Suppose you have about 4 ns of integration and want a hundred escapes from this cell. The system is a model, one particle on a square lattice at 300 K, and no particular material. Without bias, transition-state theory gives a mean residence time of 38 ns. You can afford about 40 ps per escape, so you need a boost near 1000. How high should the hyperdynamics bias be?

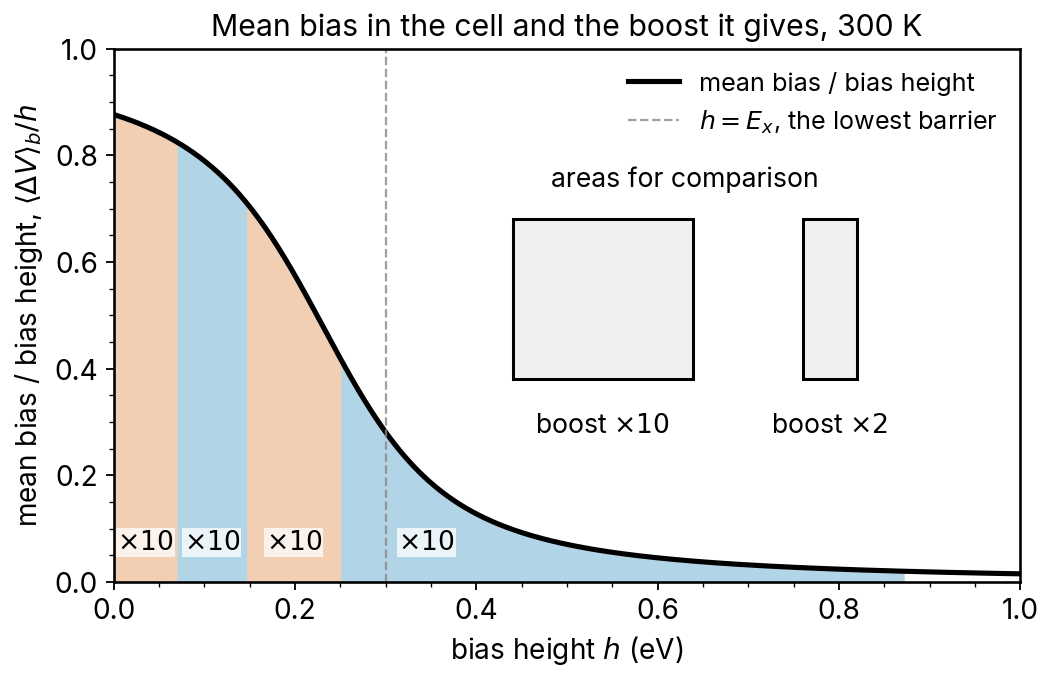

The bias keeps its shape, highest at the cell centre and zero near the exits; only its height $h$ changes. The black curve is the mean bias on the biased potential, divided by $h$. The area under it, from zero to your chosen height, is $kT\ln B$, where $B$ is the boost. Each coloured band therefore multiplies the boost by ten. Count three bands from the left and drop to the axis at the third one's right edge. That is your height.

Would another factor of two be worth having? Take the small grey box: 0.06 eV wide and 0.3 tall, so 0.018 eV of area. Just beyond your edge the curve averages about 0.35, and the doubling costs $0.018/0.35 \approx 0.05$ eV. At the far left, it costs only 0.02 eV. Raising the bias drives the particle out of the centre towards the unbiased rim, where the accelerated clock runs at its ordinary rate. Look how far the fourth band has to stretch to collect its factor of ten.

Before you fix the height, measure how long the biased trajectory remembers its position within the cell. At the third edge that time must be far below 38 ps, or the escapes lose their proper statistics. If it is several picoseconds, step back to the second edge: you then have 380 ps per escape, and the same hundred escapes need 38 ns of integration. If it is well under a picosecond, stay at the third.